# The Epstein zeta function and the image energy of a charged supercell

**Conventions.** $A$ is a real, symmetric, positive definite $d\times d$ matrix with determinant $D$ and smallest eigenvalue $a>0$. Its quadratic form is $Q_A(y)=y\cdot Ay$. Sums over $n$ or $m$ run through $\mathbb Z^d$, and a prime omits the zero vector. Powers of positive numbers are defined with the real logarithm. For $t>0$, and for those complex $s$ at which the first series converges,

$$Z_A(s)={\sum_n}' Q_A(n)^{-s},\qquad \Theta_A(t)=\sum_n e^{-\pi tQ_A(n)},\qquad \Lambda_A(s)=\pi^{-s}\Gamma(s)Z_A(s). \tag{1}$$

The same symbols denote the analytic continuations of $Z_A$ and $\Lambda_A$. Electrostatics is in SI units, and $q_{\rm e}$ is the elementary charge.

## Problem 1. Convergence and the Mellin integral

(a) Prove the bounds

$$\Theta_A(t)\le\left[1+(at)^{-1/2}\right]^d\qquad(t>0), \tag{2}$$

$$0<\Theta_A(t)-1\le e^{-\pi a(t-t_0)}\left[\Theta_A(t_0)-1\right]\qquad(t\ge t_0>0). \tag{3}$$

(b) Show that the series for $Z_A(s)$ defines a holomorphic function for $\operatorname{Re}s>d/2$, and that there

$$\Lambda_A(s)=\int_0^\infty t^{s-1}\left[\Theta_A(t)-1\right]dt. \tag{4}$$

**Solution.** (a) Since $Q_A(n)\ge a|n|^2$, the theta series is at most the $d$-th power of the one-dimensional sum $\sum_k e^{-\pi atk^2}$. In that sum each term with $k\ge1$ is smaller than the integral of the same Gaussian from $k-1$ to $k$. Hence

$$\sum_{k=-\infty}^\infty e^{-\pi atk^2}\le1+2\int_0^\infty e^{-\pi aty^2}dy=1+(at)^{-1/2},$$

which proves (2). For $n\ne0$ we have $Q_A(n)\ge a$, so that

$$e^{-\pi tQ_A(n)}\le e^{-\pi a(t-t_0)}\,e^{-\pi t_0Q_A(n)}.$$

Summation over $n\ne0$ gives (3).

(b) For $Q>0$ and $\operatorname{Re}s>0$, the substitution $v=\pi Qt$ in Euler's integral for the gamma function gives

$$\int_0^\infty t^{s-1}e^{-\pi tQ}\,dt=\pi^{-s}\Gamma(s)\,Q^{-s}.$$

First take a real exponent $s=\kappa>d/2$. By (2) the integrand of (4) is $O(t^{\kappa-1-d/2})$ as $t\to0$, and by (3) it decays exponentially as $t\to\infty$. The integral is therefore finite. All terms are positive, so Tonelli's theorem permits termwise integration and shows that $\sum' Q_A(n)^{-\kappa}$ converges.

For complex $s$ the modulus of a term is $Q_A(n)^{-\operatorname{Re}s}$. In a strip $d/2<\kappa_1\le\operatorname{Re}s\le\kappa_2$ this is at most $Q_A(n)^{-\kappa_1}+Q_A(n)^{-\kappa_2}$. The series thus converges absolutely and uniformly in every such strip, and its sum is holomorphic. Fubini's theorem then gives (4).

## Problem 2. The theta transformation

For $x\in\mathbb R^d$ let $\Theta_A(t;x)=\sum_n e^{-\pi tQ_A(n+x)}$. Prove

$$\Theta_A(t;x)=D^{-1/2}t^{-d/2}\sum_m e^{-\pi Q_{A^{-1}}(m)/t}\,e^{2\pi i\,m\cdot x}, \tag{5}$$

and find the behaviour of $\Theta_A(t)$ as $t\to0$.

**Solution.** The function $\Theta_A(t;x)$ is smooth and has period 1 in each component of $x$, so it equals its Fourier series. In the coefficient of $e^{2\pi i\,m\cdot x}$, the sum over $n$ and the integral over the unit cube combine to an integral over all space:

$$c_m=\int_{\mathbb R^d}e^{-\pi t\,y\cdot Ay-2\pi i\,m\cdot y}\,d^dy.$$

Let $A^{1/2}$ be the positive symmetric square root of $A$, and substitute $y=t^{-1/2}A^{-1/2}w$. The Jacobian is $t^{-d/2}D^{-1/2}$. The exponent becomes $-\pi|w|^2-2\pi i\,p\cdot w$ with $p=t^{-1/2}A^{-1/2}m$. The integral now factorises into $d$ integrals of the form

$$\int_{-\infty}^\infty e^{-\pi w_j^2-2\pi i\,p_jw_j}\,dw_j=e^{-\pi p_j^2}.$$

Since $|p|^2=Q_{A^{-1}}(m)/t$, the coefficient is $c_m=D^{-1/2}t^{-d/2}e^{-\pi Q_{A^{-1}}(m)/t}$, which proves (5).

At $x=0$, equation (5) reads $\Theta_A(t)=D^{-1/2}t^{-d/2}\Theta_{A^{-1}}(1/t)$. Separating the term $m=0$ gives

$$\Theta_A(t)-D^{-1/2}t^{-d/2}=D^{-1/2}t^{-d/2}\left[\Theta_{A^{-1}}(1/t)-1\right]. \tag{6}$$

The matrix $A^{-1}$ is also positive definite, so (3) applies to it. The right side of (6) therefore vanishes faster than any power of $t$ as $t\to0$, and $\Theta_A(t)$ grows as $D^{-1/2}t^{-d/2}$.

## Problem 3. Continuation to the whole plane

For $\lambda>0$ define

$$J_A(s,\lambda)=\int_\lambda^\infty t^{s-1}\left[\Theta_A(t)-1\right]dt. \tag{7}$$

(a) Show that $J_A$ is an entire function of $s$.

(b) Split (4) at $t=\lambda$ and continue $\Lambda_A$ to a meromorphic function on the whole plane.

(c) Write $J_A$ as a lattice sum.

**Solution.** (a) On a compact set of values of $s$, the factor $|t^{s-1}|$ is bounded for $t\ge\lambda$ by a constant times a fixed power of $t$. By (3) the bracket decays exponentially. The integral converges uniformly on the compact set, and its integrand is entire in $s$. Hence $J_A$ is entire.

(b) Let $\operatorname{Re}s>d/2$. The part of (4) above $\lambda$ is $J_A(s,\lambda)$. Below $\lambda$, equation (6) gives

$$\Theta_A(t)-1=D^{-1/2}t^{-d/2}\left[\Theta_{A^{-1}}(1/t)-1\right]+D^{-1/2}t^{-d/2}-1.$$

In the first term substitute $u=1/t$:

$$\int_0^\lambda t^{s-d/2-1}\left[\Theta_{A^{-1}}(1/t)-1\right]dt=\int_{1/\lambda}^\infty u^{d/2-s-1}\left[\Theta_{A^{-1}}(u)-1\right]du.$$

This is $J_{A^{-1}}(d/2-s,1/\lambda)$. The other two terms are powers of $t$, whose integrals converge at 0 because $\operatorname{Re}s>d/2$:

$$\int_0^\lambda t^{s-1}\left[D^{-1/2}t^{-d/2}-1\right]dt=\frac{D^{-1/2}\lambda^{s-d/2}}{s-d/2}-\frac{\lambda^s}{s}.$$

Adding the parts,

$$\boxed{\Lambda_A(s)=J_A(s,\lambda)+D^{-1/2}J_{A^{-1}}\!\left(\tfrac d2-s,\tfrac1\lambda\right)+\frac{D^{-1/2}\lambda^{s-d/2}}{s-d/2}-\frac{\lambda^s}{s}} \tag{8}$$

By (a) the right side is meromorphic in the whole plane, so it is the continuation of $\Lambda_A$. It has two poles, both simple: one at $s=d/2$ with residue $D^{-1/2}$, and one at $s=0$ with residue $-1$. The right sides for two different values of $\lambda$ agree for $\operatorname{Re}s>d/2$. By the identity theorem they agree everywhere, so (8) does not depend on $\lambda$.

(c) The upper incomplete gamma function is $\Gamma(s,v)=\int_v^\infty w^{s-1}e^{-w}dw$ for $v>0$. The bound used in (a) justifies termwise integration of (7) for every $s$. With $w=\pi Q_A(n)t$,

$$J_A(s,\lambda)={\sum_n}'\frac{\Gamma\big(s,\pi\lambda Q_A(n)\big)}{\left[\pi Q_A(n)\right]^s}. \tag{9}$$

## Problem 4. Functional equation, pole and special values

(a) Relate $Z_A(s)$ to $Z_{A^{-1}}(d/2-s)$.

(b) Find the singularities of $Z_A$, and its values at $s=0,-1,-2,\dots$

**Solution.** (a) Equation (8) holds for every positive definite matrix, every $s$ and every splitting point. Replace $A$ by $A^{-1}$, $s$ by $d/2-s$ and $\lambda$ by $1/\lambda$. Then $D$ becomes $1/D$, and

$$\Lambda_{A^{-1}}\!\left(\tfrac d2-s\right)=J_{A^{-1}}\!\left(\tfrac d2-s,\tfrac1\lambda\right)+D^{1/2}J_A(s,\lambda)-\frac{D^{1/2}\lambda^s}{s}+\frac{\lambda^{s-d/2}}{s-d/2}.$$

Multiplied by $D^{-1/2}$, these four terms are the four terms of (8). Hence $\Lambda_A(s)=D^{-1/2}\Lambda_{A^{-1}}(d/2-s)$. Written out, as an identity between meromorphic functions,

$$\boxed{\pi^{-s}\Gamma(s)Z_A(s)=(\det A)^{-1/2}\,\pi^{s-d/2}\,\Gamma\!\left(\tfrac d2-s\right)Z_{A^{-1}}\!\left(\tfrac d2-s\right)} \tag{10}$$

(b) We have $Z_A(s)=\pi^s\Lambda_A(s)/\Gamma(s)$. The function $1/\Gamma$ is entire, with simple zeros at $s=0,-1,-2,\dots$ and no others. So $Z_A$ is holomorphic wherever $\Lambda_A$ is, and the two poles of (8) remain to be examined.

At $s=d/2$ the factor $\pi^s/\Gamma(s)$ does not vanish. The pole survives, and its residue $D^{-1/2}$ is multiplied by $\pi^{d/2}/\Gamma(d/2)$.

Near $s=0$, use $\Gamma(s)=\Gamma(s+1)/s$ to write

$$Z_A(s)=\frac{\pi^s}{\Gamma(s+1)}\;s\Lambda_A(s).$$

Since $s\Lambda_A(s)\to-1$, the singularity is removable and the value is $-1$. At a negative integer $\Lambda_A$ is finite and $1/\Gamma$ vanishes.

Thus $Z_A$ has a single pole, which is simple and lies at $s=d/2$, and

$$\boxed{\operatorname*{Res}_{s=d/2}Z_A(s)=\frac{\pi^{d/2}}{\Gamma(d/2)\sqrt{\det A}},\qquad Z_A(0)=-1,\qquad Z_A(-k)=0\quad(k=1,2,\dots)} \tag{11}$$

The value at $s=0$ is independent of $A$ and $d$. It comes from the term $-\lambda^s/s$ of (8), that is, from the omitted vector $n=0$.

## Problem 5. One and two dimensions

(a) Take $d=1$ and $A=1$. From $\zeta(2)=\pi^2/6$ and the results above, find $\zeta(0)$, $\zeta(-1)$ and the residue of the Riemann zeta function at 1.

(b) Show that for $d=2$ the functional equation relates $Z_A$ to itself. For $A=\operatorname{diag}(1,4)$, express $Z_A(-1/2)$ through $Z_A(3/2)$, and check the relation with (8) and (9).

**Solution.** (a) Here $Z_A(s)=2\zeta(2s)$. The value $Z_A(0)=-1$ gives $\zeta(0)=-1/2$. By (11) the residue of $Z_A$ at $s=1/2$ is $\pi^{1/2}/\Gamma(1/2)=1$. The singular part of $\zeta(2s)$ is therefore $1/(2s-1)$, and $\zeta$ has residue 1 at the argument 1.

At $s=-1/2$, with $\Gamma(-1/2)=-2\sqrt\pi$, equation (10) becomes

$$-2\pi\cdot2\zeta(-1)=\frac1\pi\cdot2\zeta(2)=\frac\pi3,$$

so $\zeta(-1)=-1/12$.

(b) The inverse of a symmetric $2\times2$ matrix gives

$$Q_{A^{-1}}(n_1,n_2)=\frac{A_{22}n_1^2-2A_{12}n_1n_2+A_{11}n_2^2}{D}=\frac{Q_A(-n_2,n_1)}{D}.$$

The map $(n_1,n_2)\mapsto(-n_2,n_1)$ permutes the nonzero integer vectors. Hence $Z_{A^{-1}}(s)=D^sZ_A(s)$ for $\operatorname{Re}s>1$, and by continuation for all $s\ne1$. Insert this in (10) and multiply by $D^{s/2}$:

$$\left(\frac{\sqrt D}{\pi}\right)^{s}\Gamma(s)Z_A(s)=\left(\frac{\sqrt D}{\pi}\right)^{1-s}\Gamma(1-s)Z_A(1-s). \tag{12}$$

For $D=4$ and $s=-1/2$, with $\Gamma(3/2)=\sqrt\pi/2$, this gives

$$Z_A(-1/2)=\frac{4}{\pi^2}\,\frac{\Gamma(3/2)}{\Gamma(-1/2)}\,Z_A(3/2)=-\frac{Z_A(3/2)}{\pi^2}.$$

For the check, keep the vectors with $|n_i|\le5$ in (9). Equation (8) with $\lambda=1$ gives $Z_A(3/2)=$ 4.049080, so the relation predicts $Z_A(-1/2)=$ −0.4102576. Equation (8) evaluated directly at $s=-1/2$, with the different splitting point $\lambda=1/2$, gives −0.4102576.

## Problem 6. The continued sum as a periodic Coulomb potential

(a) Show that in the strip $0<\operatorname{Re}s<d/2$

$$\Lambda_A(s)=\int_0^\infty t^{s-1}\left[\Theta_A(t)-1-D^{-1/2}t^{-d/2}\right]dt. \tag{13}$$

(b) From here on let $d=3$ and let $A$ be the unit matrix; the index c marks this simple cubic case. Let $g(x)$ be the periodic solution with zero cell average of

$$-\nabla^2g=4\pi\Big[\sum_n\delta(x-n)-1\Big]. \tag{14}$$

It describes unit point charges on the lattice in a uniform neutralising background. Prove that $g(x)-1/|x|$ tends to $Z_{\rm c}(1/2)$ as $x\to0$.

**Solution.** (a) In the strip, the two pole terms of (8) are convergent integrals:

$$-\frac{\lambda^s}{s}=-\int_0^\lambda t^{s-1}dt,\qquad \frac{\lambda^{s-d/2}}{s-d/2}=-\int_\lambda^\infty t^{s-d/2-1}dt.$$

By (6) and the substitution $u=1/t$, the second term of (8) equals

$$\int_0^\lambda t^{s-1}\left[\Theta_A(t)-D^{-1/2}t^{-d/2}\right]dt.$$

Together with (7), the contributions below $\lambda$ and those above $\lambda$ each add up to the integrand of (13). This proves the formula.

(b) The bracket in (14) has Fourier coefficient 1 for every $m\ne0$, and 0 for $m=0$. The operator $-\nabla^2$ multiplies $e^{2\pi i\,m\cdot x}$ by $4\pi^2|m|^2$. So $g$ has the coefficients $1/(\pi|m|^2)$ for $m\ne0$, and its zero average fixes the remaining coefficient as 0. We claim that

$$g(x)=\int_0^\infty t^{-1/2}\left[\Theta_{\rm c}(t;x)-t^{-3/2}\right]dt. \tag{15}$$

By (5) the modulus of the bracket is at most $t^{-3/2}[\Theta_{\rm c}(1/t)-1]$, which vanishes faster than any power as $t\to0$. The positive function $\Theta_{\rm c}(t;x)$ has cell integral $t^{-3/2}$, so the cell integral of that modulus is also at most $2t^{-3/2}$. These two bounds allow the Fourier coefficients of (15) to be taken under the integral sign. The coefficient with $m=0$ vanishes, and the others are

$$\int_0^\infty t^{-2}e^{-\pi|m|^2/t}\,dt=\frac1{\pi|m|^2}.$$

They are the coefficients of $g$, which proves (15).

Euler's integral of Problem 1 at $s=1/2$ gives $1/|x|=\int_0^\infty t^{-1/2}e^{-\pi t|x|^2}dt$. Therefore

$$g(x)-\frac1{|x|}=\int_0^\infty t^{-1/2}\left[\Theta_{\rm c}(t;x)-e^{-\pi t|x|^2}-t^{-3/2}\right]dt.$$

Let $|x|\le1/2$. For $t\le1$ the bracket is bounded by a constant. For $t\ge1$ its modulus is at most $\Theta_{\rm c}(t/4)-1+t^{-3/2}$, because $|n+x|\ge|n|/2$ for $n\ne0$. Dominated convergence allows us to set $x=0$ in the integrand, and the result is (13) at $s=1/2$. Since $\pi^{-1/2}\Gamma(1/2)=1$,

$$\lim_{x\to0}\left[g(x)-\frac1{|x|}\right]=\Lambda_{\rm c}(1/2)=Z_{\rm c}(1/2)\equiv-\alpha. \tag{16}$$

This defines the Madelung constant $\alpha$ of the simple cubic lattice with background, referred to the cell edge. The two subtractions in (13) now have a meaning: the term $-1$ removes the charge's own potential, and the term $-t^{-3/2}$ is the background.

## Problem 7. The cubic constant

(a) Write $Z_{\rm c}(1/2)$ as a convergent lattice sum with a free parameter $\lambda$.

(b) Evaluate $\alpha$ from the shells with $|n|^2\le6$ at $\lambda=1$, and bound the remainder.

(c) Find $Z_{\rm c}(1)$.

**Solution.** (a) In (8) put $d=3$, $D=1$ and $s=1/2$, so that $d/2-s=1$. The incomplete gamma functions needed in (9) are $\Gamma(1/2,v)=\sqrt\pi\,\operatorname{erfc}\sqrt v$ and $\Gamma(1,v)=e^{-v}$, where $\operatorname{erfc}y=(2/\sqrt\pi)\int_y^\infty e^{-w^2}dw$. Thus

$$-\alpha={\sum_n}'\frac{\operatorname{erfc}\big(\sqrt{\pi\lambda}\,|n|\big)}{|n|}+{\sum_m}'\frac{e^{-\pi|m|^2/\lambda}}{\pi|m|^2}-\frac1\lambda-2\sqrt\lambda. \tag{17}$$

(b) Let $r_N$ be the number of integer vectors with $|n|^2=N$. At $\lambda=1$,

$$\alpha=3-\sum_{N\ge1}r_N(u_N+v_N),\qquad u_N=\frac{\operatorname{erfc}\sqrt{\pi N}}{\sqrt N},\qquad v_N=\frac{e^{-\pi N}}{\pi N}.$$

Each $r_N$ in the table counts the permutations and sign changes of the vector listed.

| $N$ | vector | $r_N$ | $u_N$ | $v_N$ | $r_N(u_N+v_N)$ |
|---|---|---|---|---|---|
| 1 | (1,0,0) | 6 | 0.01219 | 0.01376 | 0.15566580 |
| 2 | (1,1,0) | 12 | 2.777 × 10⁻⁴ | 2.972 × 10⁻⁴ | 0.00689915 |
| 3 | (1,1,1) | 8 | 8.166 × 10⁻⁶ | 8.562 × 10⁻⁶ | 0.00013383 |
| 4 | (2,0,0) | 6 | 2.676 × 10⁻⁷ | 2.775 × 10⁻⁷ | 0.00000327 |
| 5 | (2,1,0) | 24 | 9.314 × 10⁻⁹ | 9.594 × 10⁻⁹ | 0.00000045 |
| 6 | (2,1,1) | 24 | 3.370 × 10⁻¹⁰ | 3.455 × 10⁻¹⁰ | 0.00000002 |

The last column adds up to 0.1627025.

To bound the remainder, insert the factor $w/y\ge1$ in the integral that defines erfc. For $y>0$ this gives

$$\operatorname{erfc}y\le\frac{e^{-y^2}}{\sqrt\pi\,y}, \tag{18}$$

and hence $u_N\le v_N$. Since 7 is not a sum of three squares, the omitted vectors have $N\ge8$. For these, $e^{-\pi N}\le e^{-6\pi}e^{-\pi N/4}$. By (2), $\Theta_{\rm c}(1/4)\le27$. The remainder is therefore positive and at most

$$\frac{2}{8\pi}\,e^{-6\pi}\,\Theta_{\rm c}(1/4)\le\frac{27}{4\pi}\,e^{-6\pi},$$

which is 1.4 × 10⁻⁸. The result is

**$\alpha=-Z_{\rm c}(1/2)=$ 2.837297.**

As a check of the independence of $\lambda$, equation (17) with components up to 3 in modulus gives 2.837297 at $\lambda=1/2$ and 2.837297 at $\lambda=2$.

(c) The unit matrix is its own inverse, so (10) gives $\Lambda_{\rm c}(1)=\Lambda_{\rm c}(1/2)$. Since $\Lambda_{\rm c}(1)=Z_{\rm c}(1)/\pi$, we find $Z_{\rm c}(1)=-\pi\alpha=$ -8.91363. The functional equation thus states that the real-space sum $\sum'1/|n|$ and the reciprocal-space sum $\sum'1/(\pi|m|^2)$, each defined by continuation in its exponent, have the same value $-\alpha$.

## Problem 8. Image energy of a localised charge

A charge $q$ has the Gaussian density

$$\rho(r)=q\,(2\pi\sigma^2)^{-3/2}e^{-r^2/2\sigma^2}$$

and lies in a linear, homogeneous, isotropic dielectric of relative permittivity $\varepsilon$. Let $E_{\rm iso}$ be its electrostatic energy in the infinite medium. Let $E_{\rm per}$ be the energy per cell when the charge is repeated on a simple cubic lattice of edge $L$, with a uniform background density $-q/L^3$. Find the correction $\Delta E=E_{\rm iso}-E_{\rm per}$ that must be added to the periodic energy, and its limit for a point charge.

**Solution.** The Fourier transform of $\rho$ is $q\,e^{-k^2\sigma^2/2}$. Poisson's equation gives each Fourier component of the potential as that of the charge density divided by $\varepsilon_0\varepsilon k^2$. The energy is half the integral of charge density times potential. For the isolated charge, Parseval's theorem gives

$$E_{\rm iso}=\frac{q^2}{2\varepsilon_0\varepsilon}\int\frac{d^3k}{(2\pi)^3}\,\frac{e^{-k^2\sigma^2}}{k^2}=\frac{q^2}{8\pi^{3/2}\varepsilon_0\varepsilon\sigma}. \tag{19}$$

In the periodic system the wave vectors are $k=2\pi m/L$, and the background cancels the component $m=0$ of the density. The cell is neutral, so a constant added to the potential does not change its energy. Hence

$$E_{\rm per}=\frac{q^2}{2\varepsilon_0\varepsilon L^3}\sum_{k\ne0}\frac{e^{-k^2\sigma^2}}{k^2}=K\,{\sum_m}'\frac{e^{-4\pi^2\sigma^2|m|^2/L^2}}{\pi|m|^2},\qquad K=\frac{q^2}{8\pi\varepsilon_0\varepsilon L}. \tag{20}$$

The last sum is the second sum of (17) if the splitting point is chosen as

$$\lambda=\frac{L^2}{4\pi\sigma^2}.$$

With this choice $\sqrt{\pi\lambda}=L/2\sigma$, and (17) gives

$$\frac{E_{\rm per}}{K}=-\alpha+\frac{4\pi\sigma^2}{L^2}+\frac{L}{\sqrt\pi\,\sigma}-S,\qquad S={\sum_n}'\frac{\operatorname{erfc}(L|n|/2\sigma)}{|n|}.$$

By (19), the term $KL/(\sqrt\pi\,\sigma)$ is $E_{\rm iso}$. For every $\sigma>0$ and $L>0$, therefore,

$$\boxed{\Delta E=\frac{q^2}{8\pi\varepsilon_0\varepsilon L}\left[\alpha-\frac{4\pi\sigma^2}{L^2}+S\right]} \tag{21}$$

Both pole terms of (8) appear in the energy. The term with the pole at $s=0$ is the self-energy of the isolated charge. The term with the pole at $s=3/2$ is the finite-width contribution, which varies as $\sigma^2/L^3$.

By (18) and $|n|\ge1$,

$$0<S\le\frac{\Theta_{\rm c}(\lambda)-1}{\pi\sqrt\lambda}.$$

By (3) this bound falls at least as fast as $e^{-\pi\lambda}=e^{-L^2/4\sigma^2}$ when $L/\sigma\to\infty$. For $\sigma\to0$ the two energies diverge, but their difference tends to

$$\Delta E_{\rm pt}=\frac{\alpha q^2}{8\pi\varepsilon_0\varepsilon L}=-\frac{q^2\,Z_{\rm c}(1/2)}{8\pi\varepsilon_0\varepsilon L}. \tag{22}$$

This agrees with (16). The images and the background produce the potential $-\alpha q/(4\pi\varepsilon_0\varepsilon L)$ at a point charge, and $q/2$ times this potential is $-\Delta E_{\rm pt}$.

## Problem 9. A charged vacancy in a cubic silicon supercell

Model a vacancy of charge $q=zq_{\rm e}$, with $z=$ 2, by the Gaussian charge of Problem 8. Replace the silicon host by a homogeneous dielectric with the static dielectric constant $\varepsilon=$ 11.7 (compiled value at 300 K, Ioffe Institute). The width $\sigma=$ 0.2 nm and the cell edges $L=$ 1, 2 and 3 nm are assumed round parameters, so the results are those of the model.

(a) Compute the image correction for the three cells. Check the smallest cell by summing (20) directly.

(b) At what edge does the point-charge correction fall to 0.05 eV?

(c) Write the formation energy of charge state $z$ as $E_z+zE_F$, with the Fermi level $E_F$ measured from the valence-band maximum. Assume that the whole cell-size error of $E_z$ is the one given by (21). How far does the correction move the transition level between $z=2$ and $z=0$ in the middle cell? Compare the shift with the band gap of 1.12 eV (compiled value at 300 K, Wing 2021).

**Solution.** (a) By (21) the correction is the sum of the point-charge term $K\alpha$, the width term $-4\pi K\sigma^2/L^2$ and the overlap term $KS$. With $\alpha$ from Problem 7, and with $|n_i|\le3$ in $S$, the terms are as follows.

| $L$ (nm) | $K\alpha$ (meV) | $-4\pi K\sigma^2/L^2$ (meV) | $KS$ (meV) | $\Delta E$ (meV) |
|---|---|---|---|---|
| 1 | 698.4 | -123.7 | 0.60 | 575.3 |
| 2 | 349.2 | -15.5 | 1.1 × 10⁻⁹ | 333.7 |
| 3 | 232.8 | -4.6 | 1.4 × 10⁻²³ | 228.2 |

All three corrections are positive, so in these cells the periodic energy lies below that of the isolated charge. The width term removes the fraction $4\pi\sigma^2/(\alpha L^2)$ of the point-charge term. This is 17.7 per cent in the smallest cell and 1.97 per cent in the largest.

For the smallest cell, (19) gives $E_{\rm iso}=$ 694.4 meV. The sum (20) with $|m_i|\le4$ gives $E_{\rm per}=$ 119.1 meV. Their difference, 575.3 meV, is obtained without analytic continuation and agrees with the table.

The full correction (21) is compared in the figure with its point-charge limit (22) and with the sum of the point-charge and width terms, as functions of $L$ for $z=$ 2, $\varepsilon=$ 11.7 and $\sigma=$ 0.2 nm. The point-charge limit is too large throughout, whereas the two terms together follow the full result down to about $L=$ 1 nm. In smaller cells the Gaussians overlap and the term $KS$ matters: $E_{\rm per}$ tends to zero, so $\Delta E$ levels off at $E_{\rm iso}$.

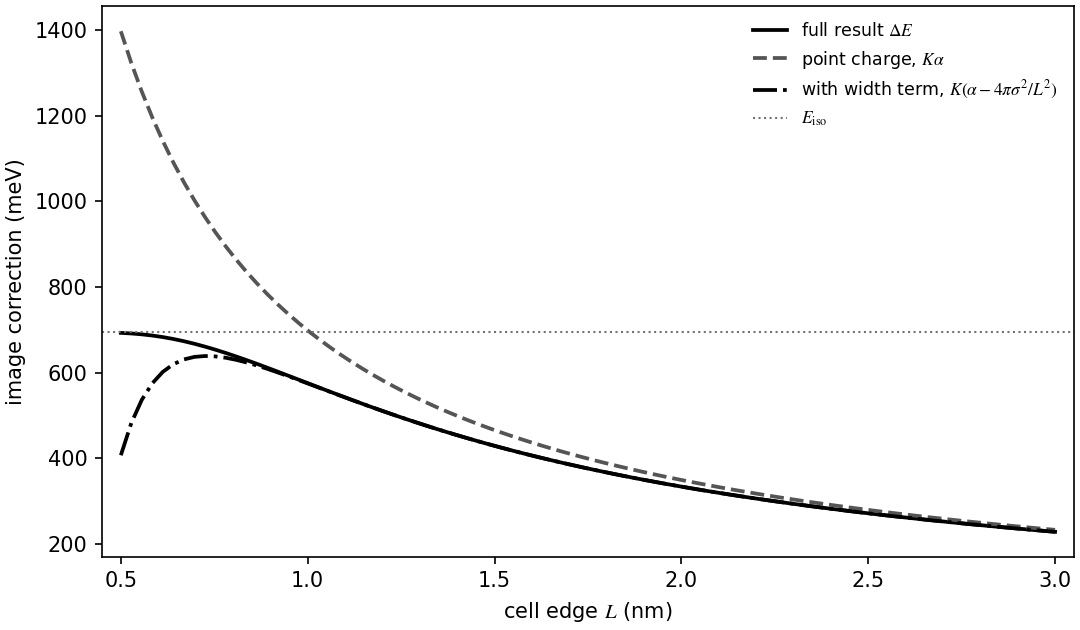

(b) Solving (22) for the edge gives

$$L=\frac{\alpha q^2}{8\pi\varepsilon_0\varepsilon\,\Delta E_{\rm pt}}.$$

For $\Delta E_{\rm pt}=$ 0.05 eV the edge is 14.0 nm. Since $\Delta E_{\rm pt}\propto1/L$, halving the point-charge correction requires eight times the cell volume.

(c) The transition level is the Fermi level at which the two formation energies are equal. From $E_2+2E_F=E_0$,

$$E_F=\frac{E_0-E_2}{2}.$$

The correction (21) is proportional to $z^2$. It leaves $E_0$ unchanged and raises $E_2$ by $\Delta E$, so it lowers the level by $\Delta E/2$.

In the cell of edge 2 nm, the constant $\alpha=-Z_{\rm c}(1/2)=$ 2.8373 gives a point-charge correction of 0.349 eV, which the assumed width reduces to $\Delta E=$ 0.334 eV. The transition level of the model vacancy moves down by **0.167 eV**, which is 15 per cent of the silicon band gap.